# Threshold window of a partially depleted floating-body cell

## Model

Take a long n-channel transistor with grounded source, vanishing drain voltage, uniform acceptor density $N_A$ and body permittivity $\varepsilon_s$. Charges and capacitances are per gate area, with $C_{ox}=\varepsilon_{ox}/t_{ox}$. For Boltzmann statistics, threshold is defined by the surface potential $F=2V_t\ln(N_A/n_i)$, where $V_t=k_BT/q$ and $n_i$ is the intrinsic density.

A body potential $V_b\ge0$ leaves the band bending $F-V_b$. We use the depletion approximation, with the premise $F-V_b\gg V_t$, omit inversion charge at threshold, and conserve holes during reading.

Poisson's equation gives the depletion width $W=\sqrt{2\varepsilon_s(F-V_b)/(qN_A)}$. Partial depletion requires its zero-bias value $W_0$ to be below the film thickness. With flat-band voltage $V_{FB}$, the threshold $V_{FB}+F+qN_AW/C_{ox}$ falls by

$$\Delta V=g\left[\sqrt F-\sqrt{F-V_b}\right],\qquad g=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}.\tag{1}$$

Stored holes refill the depletion layer and charge a constant capacitance $C_p$ to nodes at fixed potential. Comparing both states at threshold, the excess hole charge is

$$Q=qN_A(W_0-W)+C_pV_b=C_{ox}\Delta V+C_pV_b.$$

Define $C_d=\varepsilon_s/W_0$ and the total zero-bias body capacitance $C_b=C_d+C_p$.

## Dimensional analysis

The six quantities $\Delta V,Q,F,C_d,C_p,C_{ox}$ contain two independent dimensions and form four groups. The group $C_d/C_{ox}$ is absorbed into the scale $V_0=g\sqrt F=2FC_d/C_{ox}$, leaving

$$w=\frac{\Delta V}{V_0},\qquad s=\frac{Q}{2C_dF},\qquad r=\frac{C_p}{C_d}.$$

With $u=V_b/F$, equation (1) becomes $w=1-\sqrt{1-u}$, or $u=2w-w^2$. The charge balance becomes $s=(1+r)w-rw^2/2$, whose root vanishing at $s=0$ is

$$w=\frac{2s}{1+r+\sqrt{(1+r)^2-2rs}},\qquad 0\le s<1+\frac r2.\tag{2}$$

## Limits

For small $u$, $w=u/2+u^2/8+O(u^3)$, so $\Delta V\simeq(C_d/C_{ox})V_b$. As $u\to1$, equation (1) approaches $V_0$ with the deficit $V_0\sqrt{1-u}$; the depletion premise restricts this approach to $1-u\gg V_t/F$.

Expanding equation (2) gives:

| Limit | Fixed | $w$ |
|---|---|---|
| $s\to0$ | $r$ | $\frac{s}{1+r}+\frac{rs^2}{2(1+r)^3}+O(s^3)$ |
| $\delta=1+r/2-s\to0$ | $r$ | $1-\delta+r\delta^2/2+O(\delta^3)$ |
| $r\to0$ | $s<1$ | $s-rs(1-s/2)+O(r^2)$ |
| $r\to\infty$ | $y=2s/r<1$ | $(1-\sqrt{1-y})\left[1-\frac{1}{r\sqrt{1-y}}\right]+O(r^{-2})$ |

The first row yields the small-charge law

$$\Delta V\simeq\frac{C_d}{C_{ox}}\frac{Q}{C_b}.$$

For small $r$ the window tends to its upper bound $Q/C_{ox}$. For large $r$ it follows equation (1) with $V_b\simeq Q/C_p$.

## Crossovers and scaling

- **Voltage linearity.** Since $u/2=w(1-w/2)$, the linear voltage law falls short by the fraction $f=w/2$, reached at $u=4f(1-f)$.
- **Charge linearity.** Since $s/(1+r)=w-rw^2/[2(1+r)]$, the small-charge law falls short by the smaller fraction $rw/[2(1+r)]$.
- **Charge sharing.** In $ds/dw=1+r(1-w)$, the terms belong to the depletion layer and $C_p$. They take equal shares of added holes at $u=1-1/r^2$, provided $r\ge1$.

At fixed $V_b$, $\Delta V\propto t_{ox}$. With constant permittivities, temperature acts through $F$. At fixed $g$ and fixed $T$, respectively,

$$\frac{\partial\ln\Delta V}{\partial\ln F}=-\frac{1}{2\sqrt{1-u}},\qquad\frac{\partial\ln\Delta V}{\partial\ln N_A}=\frac12-\frac{V_t}{F\sqrt{1-u}}.$$

## Cell at 85 °C and 0.3 V

Assume a model cell with $N_A$ = 10¹⁸ cm⁻³, $n_i$ = 5 × 10¹¹ cm⁻³ at this temperature, relative permittivities 12 (body) and 4 (oxide), a 4 nm oxide, a 60 nm film, a square gate of side 200 nm and $r$ = 2.

Then $F$ = 0.896 V, $C_d/C_{ox}$ = 0.348, $u$ = 0.335 and $(F-V_b)/V_t$ = 19.3. The body is partially depleted, with $W_0$ = 34.5 nm, and stores 720 excess holes.

| Formula | Model window (mV) |
|---|---|
| Equation (1) | 115.1 |
| First order in $V_b$ | 104.5 |
| Second order in $V_b$ | 113.2 |
| First order in $Q$ | 108.0 |
| Second order in $Q$ | 114.2 |

The cell lies below both the $f=1/10$ crossover, 0.322 V, and the sharing crossover, 0.672 V. Its local exponents are −0.613 in $F$ and 0.458 in $N_A$. Lowering the doping ends partial depletion at 3.0 × 10¹⁷ cm⁻³.

The body potential $V_b$ is varied in the plot, which compares equation (1) with the four expansions of the table for the model cell at 85 °C, $N_A$ = 10¹⁸ cm⁻³ and $r$ = 2. The window bends upward, away from the linear voltage law, which falls short by one tenth at 0.322 V and by more at the sharing crossover, 0.672 V. All four expansions underestimate the window, but at each order the expansion in $Q$ stays closer than that in $V_b$.

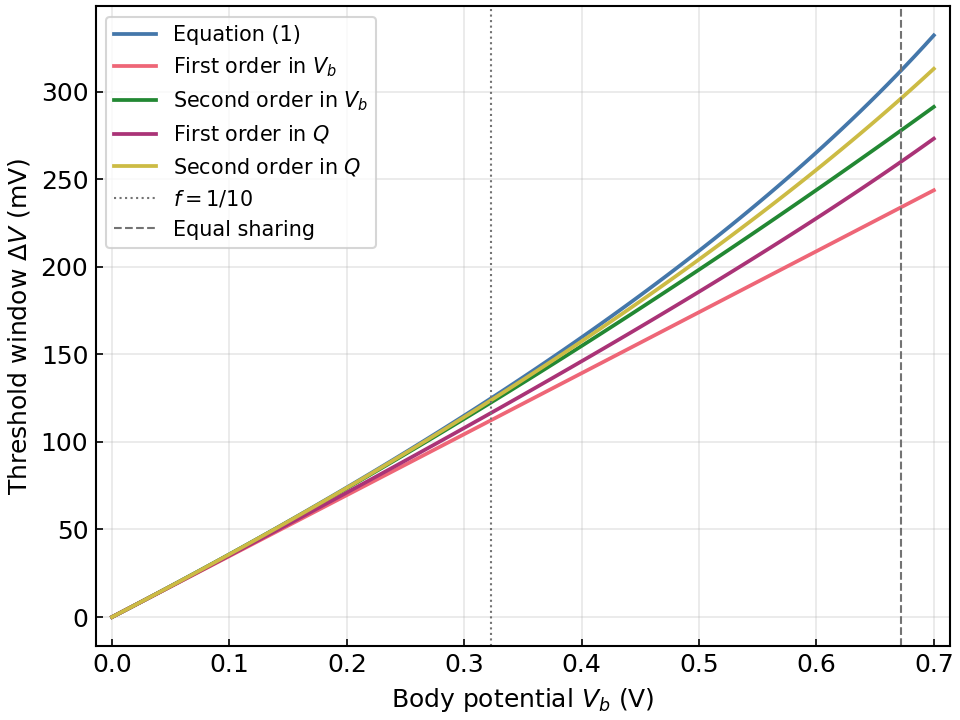

